# Skin depth of a dense plasma at any collision frequency

## The problem

**Lecturer:** A remote plasma source runs on NF₃ at a pressure $p$ = 300 Pa and is driven at a frequency $f$ = 400 kHz. The electron density is $n_e$ = 10¹⁸ m⁻³. We model the discharge as a uniform plasma filling the half-space $x>0$, with a tangential electric field at its surface. The model has these assumed parameters:

- gas temperature $T_g$ = 1000 K;
- rate coefficient for electron momentum transfer to the gas, $K$ = 10⁻¹³ m³/s;
- electron temperature, given as $k_BT_e$ = 3 eV;
- electric field amplitude at the surface, $E_0$ = 100 V/m.

Any result that depends on them belongs to this model and is not a measured property of an NF₃ discharge. There are five tasks.

(a) Derive the field skin depth $\delta$, over which the amplitude falls to $\exp(-1)$ of its surface value, for any ratio of the collision frequency $\nu$ to the angular frequency $\omega=2\pi f$.

(b) Find its limits for rare and for frequent collisions.

(c) Evaluate $\delta$ and check the approximations against the data.

(d) Find the power absorbed per unit surface area.

(e) Replace the half-space by a slab of assumed thickness $d$ = 50 mm, with the same tangential magnetic field on both faces. Find the fraction of that field's amplitude that reaches the mid-plane.

## (a) The general formula

**Student:** Why derive anything? Below the plasma frequency $\omega_p$ a wave is cut off and decays over the length $c/\omega_p$, which does not contain the pressure.

**Lecturer:** That length results when inertia limits the electron current. Collisions limit it too, so we start from an equation of motion that contains both. We use SI units and write each field as the real part of a complex amplitude times $\exp(i\omega t)$. Our premises are these:

1. The ions, of either sign, are immobile, so electrons of charge $-e$ and mass $m$ carry the conduction current.
2. The electrons are cold, so their drift velocity $u$ responds to the field at the same point. Collisions exert a drag $-m\nu u$ with constant $\nu$.
3. The response is linear: there is no static magnetic field, and we omit the force of the oscillating one.

The equation of motion is then $m(i\omega+\nu)u=-eE$. The current density is $J=-en_eu=\sigma E$, with

$$\sigma=\frac{n_ee^2}{m(\nu+i\omega)}=\frac{\varepsilon_0\omega_p^2}{\nu+i\omega},\qquad \omega_p^2=\frac{n_ee^2}{\varepsilon_0m}. \tag{1}$$

Take the electric field $E(x)$ along $y$ and the magnetic field $H(x)$ along $z$. Faraday's law and the Ampère–Maxwell law read

$$\frac{dE}{dx}=-i\omega\mu_0H,\qquad -\frac{dH}{dx}=(\sigma+i\omega\varepsilon_0)E. \tag{2}$$

Differentiating the first and inserting the second gives

$$\frac{d^2E}{dx^2}=\gamma^2E,\qquad \gamma^2=i\omega\mu_0\sigma-\frac{\omega^2}{c^2}=\frac{\omega_p^2/c^2}{1-i\nu/\omega}-\frac{\omega^2}{c^2}. \tag{3}$$

**Student:** And now you drop the last term because $\omega_p\gg\omega$.

**Lecturer:** That condition is not enough, because collisions reduce the first term. The last term comes from the displacement current, and the ratio of its magnitude to that of the conduction current is

$$\eta=\frac{\omega\varepsilon_0}{|\sigma|}=\frac{\omega\sqrt{\omega^2+\nu^2}}{\omega_p^2}. \tag{4}$$

Our fourth premise, which defines a dense plasma, is $\eta\ll1$. For $\nu\gg\omega$ it demands $\omega_p^2\gg\omega\nu$, which is stronger than your condition.

With that term dropped, put the denominator in polar form:

$$1-i\frac{\nu}{\omega}=s\exp(-i\theta),\qquad s=\sqrt{1+\frac{\nu^2}{\omega^2}},\qquad \theta=\arctan\frac{\nu}{\omega}.$$

The angle $\theta$ lies between $0$ and $\pi/2$. The solution that vanishes deep in the plasma is $E=E_0\exp(-\gamma x)$, where $\gamma$ is the root with positive real part:

$$\gamma=\alpha+i\beta=\frac{\omega_p}{c\sqrt{s}}\left(\cos\frac{\theta}{2}+i\sin\frac{\theta}{2}\right). \tag{5}$$

**Student:** So the depth is $1/|\gamma|=(c/\omega_p)\sqrt{s}$.

**Lecturer:** The real field is $E_0\exp(-\alpha x)\cos(\omega t-\beta x)$. The imaginary part $\beta$ shifts the phase with depth and leaves the amplitude unchanged. The depth is therefore $1/\alpha$:

$$\boxed{\;\delta=\frac{c}{\omega_p}\,\frac{\left(1+\nu^2/\omega^2\right)^{1/4}}{\cos\left[\tfrac12\arctan(\nu/\omega)\right]}\;} \tag{6}$$

Your expression lacks the cosine, so it is too small by a factor that approaches $\sqrt2$ as $\nu/\omega$ grows.

## (b) The two limits

**Student:** According to (6), collisions let the field in farther. Collisions dissipate energy, so shouldn't they make it decay sooner?

**Lecturer:** The field is screened by the induced current, and drag reduces the current that a given field drives. Since $|\gamma|^2=\omega\mu_0|\sigma|$, a smaller conductivity means a smaller $|\gamma|$. Collisions also increase $\theta$, which lowers the ratio $\alpha/|\gamma|=\cos(\theta/2)$. Both changes lengthen $\delta$.

To combine them, write $\delta_p=c/\omega_p$ and use $\cos\theta=1/s$ with $\cos^2(\theta/2)=(1+\cos\theta)/2$. Equation (6) becomes

$$\delta=\delta_p\sqrt{\frac{2s^2}{1+s}}. \tag{7}$$

The derivative of $2s^2/(1+s)$ with respect to $s$ is $2s(s+2)/(1+s)^2$, which is positive. At fixed $n_e$ and $\omega$, the depth thus rises monotonically with $\nu$ from its value $\delta_p$ at $\nu=0$. Expanding (7) for $\nu\ll\omega$ gives

$$\delta=\delta_p\left(1+\frac{3\nu^2}{8\omega^2}+\dots\right).$$

Expanding it for $\nu\gg\omega$ gives

$$\delta=\delta_r\left(1-\frac{\omega}{2\nu}+\dots\right),\qquad \delta_r=\delta_p\sqrt{\frac{2\nu}{\omega}}. \tag{8}$$

**Student:** A resistive conductor has the skin depth $\sqrt{2/(\omega\mu_0\sigma_{dc})}$, where $\sigma_{dc}$ is its static conductivity. Your $\delta_r$ contains the speed of light, so how can the two agree?

**Lecturer:** Setting $\omega=0$ in (1) gives $\sigma_{dc}=\varepsilon_0\omega_p^2/\nu$. With $\mu_0\varepsilon_0=1/c^2$,

$$\sqrt{\frac{2}{\omega\mu_0\sigma_{dc}}}=\sqrt{\frac{2\nu c^2}{\omega\,\omega_p^2}}=\delta_r. \tag{9}$$

Equation (6) therefore joins the inertial depth to the resistive one, and a few values show the crossover.

| $\nu/\omega$ | $\delta/\delta_p$ from (6) | $\delta_r/\delta_p$ |
|---|---|---|
| 0.1 | 1.004 | 0.447 |
| 1 | 1.287 | 1.414 |
| 10 | 4.276 | 4.472 |
| 100 | 14.072 | 14.142 |

## (c) The numbers

**Lecturer:** We treat the gas as ideal, with number density $n_g$, and set $\nu=Kn_g$. The data give

- $n_g=p/(k_BT_g)$ = 2.17 × 10²² m⁻³, since Pa/J = m⁻³;
- $\nu$ = (10⁻¹³ m³/s)(2.17 × 10²² m⁻³) = 2.17 × 10⁹ s⁻¹;
- $\omega=2\pi f$ = 2.51 × 10⁶ s⁻¹, so that $\nu/\omega$ = 865;
- $\omega_p$ = 5.64 × 10¹⁰ s⁻¹ from (1), since m⁻³ C²/(F m⁻¹ kg) = s⁻²;
- $\delta_p$ = (3.00 × 10⁸ m/s)/(5.64 × 10¹⁰ s⁻¹) = 5.31 mm.

The dimensionless factors in (6) are $\sqrt{s}$ = 29.40 and $\cos(\theta/2)$ = 0.7075. Hence

$\delta$ = (5.314 mm) × 29.40 / 0.7075 = **221 mm**.

**Student:** Then my $c/\omega_p$ was too short by a factor of 41.6. With $\nu/\omega$ so large, wouldn't the resistive formula have done?

**Lecturer:** We can compare them directly. The static conductivity is $\sigma_{dc}$ = 13.0 S/m, so $\omega\mu_0\sigma_{dc}$ = 41.0 m⁻², the units being s⁻¹ (H/m)(S/m) = m⁻². Equation (9) gives $\delta_r$ = 220.98 mm, against $\delta$ = 220.85 mm. The full result is shorter by the fraction 5.8 × 10⁻⁴, in agreement with the term $\omega/(2\nu)$ in (8).

The plot below shows $\delta/\delta_p$ from (6) against $\nu/\omega$ at fixed $n_e$ and $\omega$, together with its two limits. The depth stays near $\delta_p$ while collisions are rare, turns upward around $\nu=\omega$, and then approaches $\delta_r$, which grows as $\sqrt{\nu}$. Our discharge, marked at $\nu/\omega$ = 865, lies far beyond the crossover, where the full and resistive curves cannot be told apart.

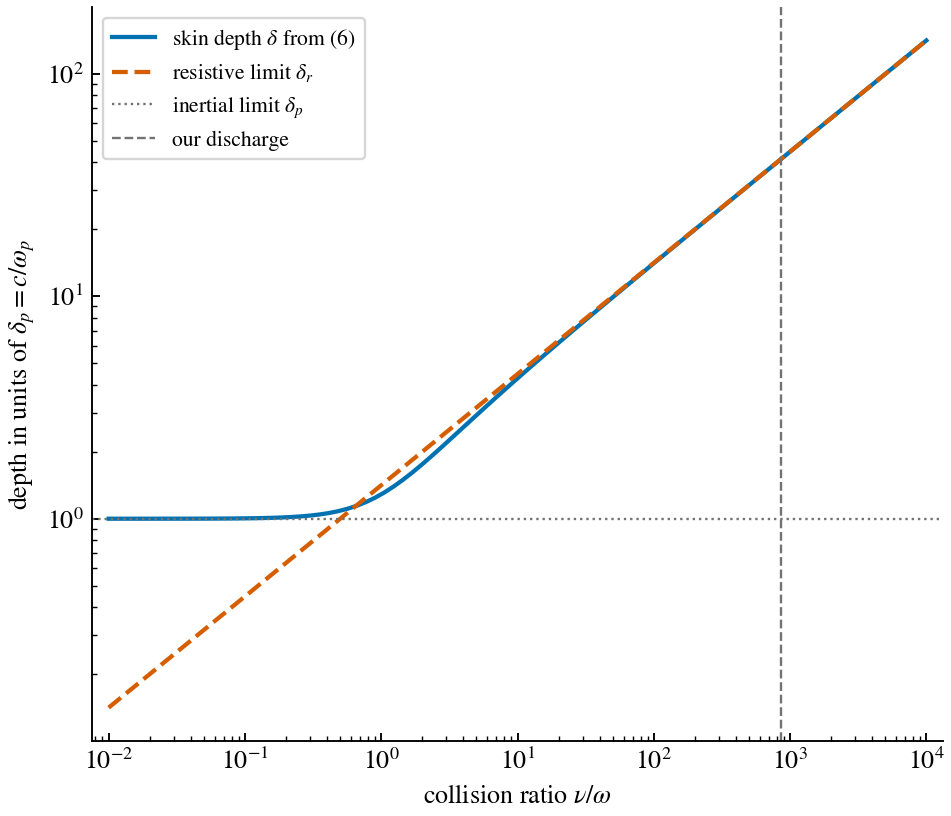

**Student:** But you assumed $K$ and $T_g$, and the answer depends on both.

**Lecturer:** It does, and (8) says how. In the resistive limit

$$\delta\propto\sqrt{\frac{Kp}{n_efT_g}}.$$

Doubling $K$ or halving $T_g$ doubles $\nu$, and (6) then gives 312 mm, close to $\sqrt2$ times our result.

**Student:** You also discarded the displacement current. How far does that move $\delta$?

**Lecturer:** Keeping it multiplies the square of (5) by $1-\eta\exp(-i\theta)$. To first order in $\eta$, the root is multiplied by $1-\tfrac12\eta\exp(-i\theta)$, and its real part becomes

$$|\gamma|\left[\cos\frac{\theta}{2}-\frac{\eta}{2}\cos\left(\frac{\theta}{2}-\theta\right)\right]=\alpha\left(1-\frac{\eta}{2}\right).$$

To this order the depth grows by the fraction $\eta/2$, whatever the value of $\theta$. Equation (4) gives $\eta$ = 1.72 × 10⁻⁶, so the fractional change is 8.58 × 10⁻⁷.

**Student:** I still object to cold electrons. At 3 eV they move through a field that varies with depth, so why should the current be local?

**Lecturer:** Follow an electron that moves inward with velocity $v_x$. Along its path the field varies as $\exp[(i\omega-\gamma v_x)t]$, so the denominator $\nu+i\omega$ of its driven response becomes $\nu+i\omega-\gamma v_x$. For $v_x$ take the root-mean-square value of one Maxwellian velocity component, $v=\sqrt{k_BT_e/m}$. The relative change of the denominator then has the magnitude

$$\Lambda=\frac{|\gamma|\,v}{\sqrt{\nu^2+\omega^2}}, \tag{10}$$

and the local premise requires $\Lambda\ll1$. Here $v$ = 7.26 × 10⁵ m/s and $|\gamma|$ = 6.40 m⁻¹, which give $\Lambda$ = 0.00214. The requirement is met.

**Student:** Could I lower the pressure until $\nu=\omega$ and keep using (6), since it holds for any collision frequency?

**Lecturer:** It holds for any $\nu/\omega$ at which the four premises hold. With the other data fixed, $\nu=\omega$ occurs at 0.347 Pa. There (5) and (10) give $\Lambda$ = 32.3, so electrons at our assumed temperature would violate the local premise.

**Student:** That leaves the magnetic force, which you omitted as well.

**Lecturer:** By (2), the amplitude of the magnetic flux density is $|B|=|\gamma||E|/\omega$. It is largest at the surface, where it equals 2.55 × 10⁻⁴ T. The magnetic force has the scale $e|u||B|$ and the electric force the amplitude $e|E|$. With $|u|$ from the equation of motion, their ratio is $e|B|/(m\sqrt{\nu^2+\omega^2})$. At the surface this is 0.0206, small compared with one, and it decreases with depth.

## (d) The absorbed power

**Student:** Is the power deposited over the same depth $\delta$?

**Lecturer:** It is deposited over half that depth, because it is quadratic in the field. The time-averaged power per unit volume is $\tfrac12\,\mathrm{Re}\,\sigma\,E_0^2\exp(-2x/\delta)$, with the decay length $\delta/2$ = 110 mm. Integrating over the half-space gives the power per unit area,

$$S=\tfrac14\,\mathrm{Re}\,\sigma\,E_0^2\,\delta,\qquad \mathrm{Re}\,\sigma=\frac{\varepsilon_0\omega_p^2\,\nu}{\nu^2+\omega^2}. \tag{11}$$

With our values,

$S$ = ¼ (13.0 S/m)(100 V/m)²(0.221 m) = **7160 W/m²**.

**Student:** If the cosine in (6) were wrong, this power would be wrong too. Does it match what enters through the surface?

**Lecturer:** From (2), $H=\gamma E/(i\omega\mu_0)$, so the time-averaged Poynting flux at $x=0$ is

$$\tfrac12\,\mathrm{Re}(EH^*)=\frac{\beta E_0^2}{2\omega\mu_0}. \tag{12}$$

The imaginary part of (3) is $2\alpha\beta=\omega\mu_0\,\mathrm{Re}\,\sigma$. This turns (12) into $\mathrm{Re}\,\sigma\,E_0^2/(4\alpha)$, which equals (11) with $\delta=1/\alpha$. Numerically, (5) gives $\beta$ = 4.52 m⁻¹, and (12) gives 7160 W/m².

For $\nu=0$ we have $\beta=0$, so the field decays over $\delta_p$ with no absorption at all. Decay of the field therefore does not require dissipation.

## (e) A slab thinner than the skin depth

**Student:** Our $\delta$ is more than four times the slab thickness. With the half-thickness $a=d/2$, I would estimate the mid-plane field as $\exp(-a/\delta)$ = 0.893 of the surface value.

**Lecturer:** That keeps a single exponential, which we chose so that the field would vanish at infinite depth. In a slab both exponentials are allowed. By (2), $H$ obeys the same differential equation (3) as $E$. Measuring $x$ from the mid-plane and imposing $H(\pm a)=H_0$ gives

$$H(x)=H_0\,\frac{\cosh\gamma x}{\cosh\gamma a}.$$

Since $|\cosh\gamma a|^2=\tfrac12(\cosh2\alpha a+\cos2\beta a)$,

$$\left|\frac{H(0)}{H_0}\right|=\sqrt{\frac{2}{\cosh2\alpha a+\cos2\beta a}}. \tag{13}$$

With $a$ = 25 mm we have $\alpha a$ = 0.1132 and $\beta a$ = 0.1131, and the ratio is **0.99993**.

**Student:** Why is that so much closer to one than my estimate?

**Lecturer:** Expand the squared denominator:

$$|\cosh\gamma a|^2=1+(\alpha^2-\beta^2)a^2+\tfrac13(\alpha^4+\beta^4)a^4+\dots$$

Your exponential falls at first order in $a$, whereas this series has no first-order term. Its second-order term is also suppressed, because (5) gives $\alpha^2-\beta^2=|\gamma|^2/s$, and here $s$ = 865. In this model, with its skin depth of 221 mm, the plasma current lowers the magnetic field amplitude at the centre of the 50 mm slab by a fraction of just 6.9 × 10⁻⁵ of its value at the faces.